# Stored energy of fine-grained plated copper and the equivalent dislocation density

## Question

An additive-plated copper film has a mean linear intercept $L$ of 50 nm.

1. Show by two independent methods that its grain boundaries store the energy $u=2\gamma/L$ per volume, and that dislocations of line energy $Gb^2/2$ per length store the same energy at the density
$$\rho_{\rm eq}=\frac{4\gamma}{LGb^2}.$$
2. State what each method assumes.
3. Evaluate both quantities, and find the boundary energy released when the intercept grows to 1000 nm.

## Conventions and data

The mean linear intercept is the total length of the test lines divided by the number of grain boundaries they cross. The number of crossings per line length is therefore $1/L$.

A boundary between two grains is one surface and is counted once. Its excess energy per area is $\gamma$, the same for every boundary. The outer surfaces of the film are not counted.

The dislocation density $\rho$ is the line length per volume. The excess energy per line length is $T=Gb^2/2$, with shear modulus $G$ and Burgers vector length $b$. Both excess energies are measured from the same volume of crystal without boundaries or dislocations.

The model uses an assumed boundary energy $\gamma$ of 0.6 J/m² and an assumed Burgers vector length $b$ of 0.26 nm. The film is assigned the elastic constants of bulk copper at room temperature: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (compiled values, D. N. Blaschke).

## Part 1, first method: counting crossings

**Step 1. Crossings of one small patch.** Place test lines of total length $\Lambda$ in a volume $V$, with uniformly random positions and isotropic directions. Consider first the case in which all lines share one direction. An area perpendicular to them is then pierced by $\Lambda/V$ lines per unit area.

A flat boundary patch of area $dS$, whose normal makes the angle $\theta$ with the lines, presents to them the projected area $|\cos\theta|\,dS$. The expected number of crossings is

$$dN=\frac{\Lambda}{V}\,|\cos\theta|\,dS .$$

**Step 2. Average over line directions.** For isotropic directions, $\theta$ can be taken from $0$ to $\pi/2$ with the weight $\sin\theta\,d\theta$, because a line and its reverse are the same line. Hence

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

This average is the same for every patch, whatever its orientation.

**Step 3. Sum over the boundaries.** Let $S_V$ be the boundary area per volume. Summing the patches gives $N=\Lambda S_V/2$. Since $N/\Lambda=1/L$,

$$S_V=\frac{2}{L},\qquad u=\gamma S_V=\frac{2\gamma}{L}.$$

**Step 4. Match the dislocation energy.** A line length $\rho$ per volume stores $\rho T=\rho Gb^2/2$. Setting this equal to $u$ gives

$$\frac{\rho_{\rm eq}Gb^2}{2}=\frac{2\gamma}{L}
\quad\Longrightarrow\quad
\rho_{\rm eq}=\frac{4\gamma}{LGb^2}.$$

The dislocation energy is proportional to $\rho$ with a positive factor, so this is the one density at which the energies agree.

**Check on cubes.** Let cubes of edge $a$ fill space. Each cube has area $6a^2$, and each face is shared by two cubes, so $S_V=3/a$. A line with direction cosines $n_x,n_y,n_z$ crosses $(|n_x|+|n_y|+|n_z|)/a$ faces per length. Each direction cosine has the mean magnitude $1/2$, so $1/L=3/(2a)$ and $2/L=3/a$, as required.

## Part 1, second method: the work of enlarging the network

This method does not use the boundary area per volume found above. It finds the stored energy as the work needed to enlarge the boundary network from zero size at constant $\gamma$. The enlargement is a geometrical operation on the network, and the energy of the crystal between the boundaries is left out of the account.

**Step 1. Work of a small stretch.** Stretch the network along $z$ by the factor $1+\varepsilon$. Consider a slab of thickness $dz$ perpendicular to $z$. A boundary that cuts the slab leaves a trace on the section plane. Let $\theta$ be the angle between the boundary and this plane.

Within the slab the boundary is a strip of width $w=dz/\sin\theta$, measured perpendicular to the trace. The width has the component $w\cos\theta$ in the plane and $w\sin\theta$ along $z$. After the stretch it is

$$w'=\sqrt{w^2\cos^2\theta+w^2\sin^2\theta\,(1+\varepsilon)^2}
= w+\varepsilon w\sin^2\theta+O(\varepsilon^2).$$

The first-order increase is $\varepsilon\sin\theta\,dz$, while the trace keeps its length. With a trace length $L_A$ per area of section, the work per volume and per unit of $\varepsilon$ is

$$\sigma=\gamma L_A\,\langle\sin\theta\rangle_{\rm trace},$$

where the average is taken along the traces.

**Step 2. Trace length from the intercept.** Draw test lines in the section plane. A short trace of length $t$ at the angle $\psi$ to a set of parallel lines presents the width $t|\sin\psi|$ to them. For isotropic trace directions,

$$\frac1L=L_A\,\frac{2}{\pi}\int_0^{\pi/2}\sin\psi\,d\psi=\frac{2L_A}{\pi},
\qquad L_A=\frac{\pi}{2L}.$$

The structure is taken as statistically homogeneous and isotropic, so lines in this plane have the same mean intercept $L$ as any others.

**Step 3. Average inclination along the traces.** A strip with trace length $t$ and width $w$ has area $tw$ and spans the height $w\sin\theta$. The trace length integrated over all section heights is thus $\sin\theta$ times the boundary area. Isotropic boundary normals contribute area in proportion to $\sin\theta\,d\theta$, so trace length is distributed in proportion to $\sin^2\theta\,d\theta$. Therefore

$$\langle\sin\theta\rangle_{\rm trace}
=\frac{\int_0^{\pi/2}\sin^3\theta\,d\theta}{\int_0^{\pi/2}\sin^2\theta\,d\theta}
=\frac{2/3}{\pi/4}=\frac{8}{3\pi}.$$

Combining the three steps,

$$\sigma=\gamma\,\frac{\pi}{2L}\,\frac{8}{3\pi}=\frac{4\gamma}{3L}.$$

**Step 4. Enlarge the network to its present size.** Let the network fill a cube of final edge $a$. At an intermediate edge $s$ every length is reduced by the factor $s/a$. The intercept is then $Ls/a$, and

$$\sigma(s)=\frac{4\gamma a}{3Ls}.$$

An increase of the edge by $ds$ consists, to first order, of three perpendicular stretches with $\varepsilon=ds/s$. The work is

$$dE=3\sigma(s)\,s^3\,\frac{ds}{s}=\frac{4\gamma a}{L}\,s\,ds .$$

The boundary area scales as $s^2$, so the energy vanishes at $s=0$. Integration gives

$$E=\frac{4\gamma a}{L}\int_0^a s\,ds=\frac{2\gamma a^3}{L},
\qquad u=\frac{E}{a^3}=\frac{2\gamma}{L}.$$

**Step 5. Treat the dislocations in the same way.** A line piece of length $\ell$ at the angle $\chi$ to $z$ lengthens by $\varepsilon\ell\cos^2\chi$ to first order. For isotropic line directions,

$$\langle\cos^2\chi\rangle=\int_0^{\pi/2}\cos^2\chi\,\sin\chi\,d\chi=\frac13 ,$$

so the work per volume and per unit of $\varepsilon$ is $\sigma_{\rm d}=T\rho/3$ at the final size.

At edge $s$ the total line length is smaller by the factor $s/a$ and the volume by $(s/a)^3$. The density is then $\rho a^2/s^2$. The line length vanishes at $s=0$, and the stored energy is

$$E_{\rm d}=\int_0^a 3\,\frac{T\rho a^2}{3s^2}\,s^2\,ds=T\rho a^3 .$$

Equating $E_{\rm d}$ and $E$ gives $T\rho_{\rm eq}=2\gamma/L$. With $T=Gb^2/2$,

$$\rho_{\rm eq}=\frac{4\gamma}{LGb^2},$$

in agreement with the first method.

## Part 2: what each route assumes

**Both routes** assume:

- one value of $\gamma$ for all counted boundaries;
- one value of $T$ for all dislocation lines, independent of their direction and density;
- additive energies, with no further interaction term between boundaries or between dislocations;
- boundaries that are piecewise smooth, so that small patches can be treated as flat.

**The first route** assumes test lines with uniformly random positions and isotropic directions in space. It places no condition on the orientations of the boundaries, because the average in its Step 2 is over the lines. It also places no condition on the directions of the dislocations, because $\rho$ is defined as length per volume.

**The second route** assumes a statistically homogeneous and isotropic boundary network. It uses this premise for the trace directions, for the inclinations along the traces and for the equality of the three stretches. In return, it accepts an intercept measured on a single plane section. It further assumes isotropic dislocation directions, and it holds $\gamma$ and $T$ constant while the networks are enlarged. Force balance at the grain junctions is not required, since the work follows from the change of area alone.

**Consequence for a columnar film.** Suppose all boundaries stand perpendicular to the film plane, with isotropic directions within that plane. Let the intercept $L_\parallel$ be measured with lines in the film plane. The mean projection factor is then

$$\frac{2}{\pi}\int_0^{\pi/2}\cos\theta\,d\theta=\frac{2}{\pi},$$

and the crossing count gives

$$S_V=\frac{\pi}{2L_\parallel},\qquad u=\frac{\pi\gamma}{2L_\parallel}.$$

This is $\pi/4$ times the value obtained by inserting $L_\parallel$ into $2\gamma/L$. The measurement violates the premise of isotropic lines, and the structure violates the premise of an isotropic network. For $L_\parallel$ = 50 nm the columnar model stores 18.8 J/cm³.

## Part 3: evaluation

**Shear modulus.** For an untextured polycrystal of cubic crystals, the Voigt and Reuss averages are

$$G_{\rm V}=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_{\rm R}=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

They give $G_{\rm V}$ = 54.8 GPa and $G_{\rm R}$ = 40.1 GPa. The convention adopted for the line energy is $G=(G_{\rm V}+G_{\rm R})/2$, which is 47.5 GPa. The line energy is then $T$ = 10.0 eV/nm.

**Stored energy and equivalent density.** The two formulas give the following values for the model film, before and after grain growth.

| Intercept (nm) | Boundary energy $u$ (J/cm³) | Equivalent density $\rho_{\rm eq}$ (m⁻²) |
|---|---|---|
| 50 | 24 | 1.50 × 10¹⁶ |
| 1000 | 1.20 | 7.48 × 10¹⁴ |

These are results of the model, since they rest on the assumed $\gamma$ and, for the density, also on the assumed $b$.

**Effect of the modulus convention.** At the initial intercept, using $G_{\rm V}$ in place of $G$ gives 1.29 × 10¹⁶ m⁻², and using $G_{\rm R}$ gives 1.77 × 10¹⁶ m⁻². The stored boundary energy $u$ does not contain $G$ and is unchanged.

**Meaning of the density.** The length $\rho_{\rm eq}^{-1/2}$ is 8.18 nm, which is smaller than the initial intercept. A volume $L^3$ would have to contain a dislocation length of $\rho_{\rm eq}L^3$, which is 37.4 times $L$. The density expresses the boundary energy in units of dislocation energy. The derivation does not imply that the film contains these dislocations.

**Energy released by grain growth.** With $\gamma$ unchanged, growth from $L$ to $L_2$ releases

$$\Delta u=2\gamma\left(\frac1L-\frac1{L_2}\right).$$

For $L_2$ = 1000 nm this is 22.8 J/cm³, or 95 % of the initial boundary energy.

The released energy $\Delta u$ is compared with the energy still stored, $2\gamma/L_2$, as the final intercept $L_2$ varies, with $L$ = 50 nm and $\gamma$ = 0.6 J/m² held fixed. The two curves cross at $L_2=2L$, or 100 nm, where half of the initial energy has been released. Beyond this point the released energy rises ever more slowly, as less and less remains stored.

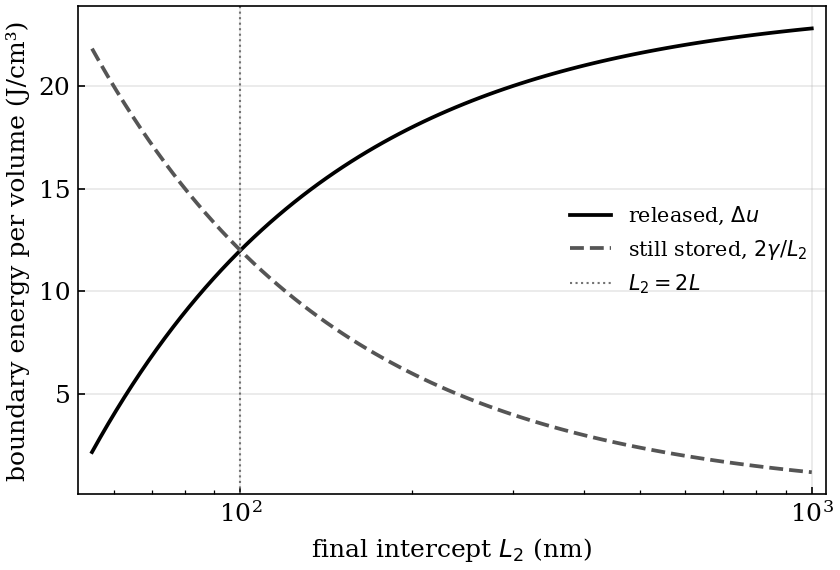

## Wrong answers and their causes

- **$u=\gamma/L$.** Every boundary has been treated as perpendicular to the test line. The projection factor $1/2$ is missing, and the resulting density is half of $\rho_{\rm eq}$.
- **$u=4\gamma/L$.** The area of each boundary has been counted once for each adjoining grain. The resulting density is twice $\rho_{\rm eq}$.
- **$\rho=2\gamma/(LGb^2)$.** The line energy has been taken as $Gb^2$ instead of the stated $Gb^2/2$.
- **$\rho=8\gamma/(LGb^2)$ from the second method.** The stretching works $\sigma$ and $\sigma_{\rm d}$ have been equated instead of the stored energies. From $4\gamma/(3L)=T\rho/3$ one obtains $\rho=4\gamma/(LT)$, which is twice $\rho_{\rm eq}$. The energies are $u=3\sigma/2$ for boundaries and $u_{\rm d}=3\sigma_{\rm d}$ for lines, because area scales as $s^2$ and length as $s$.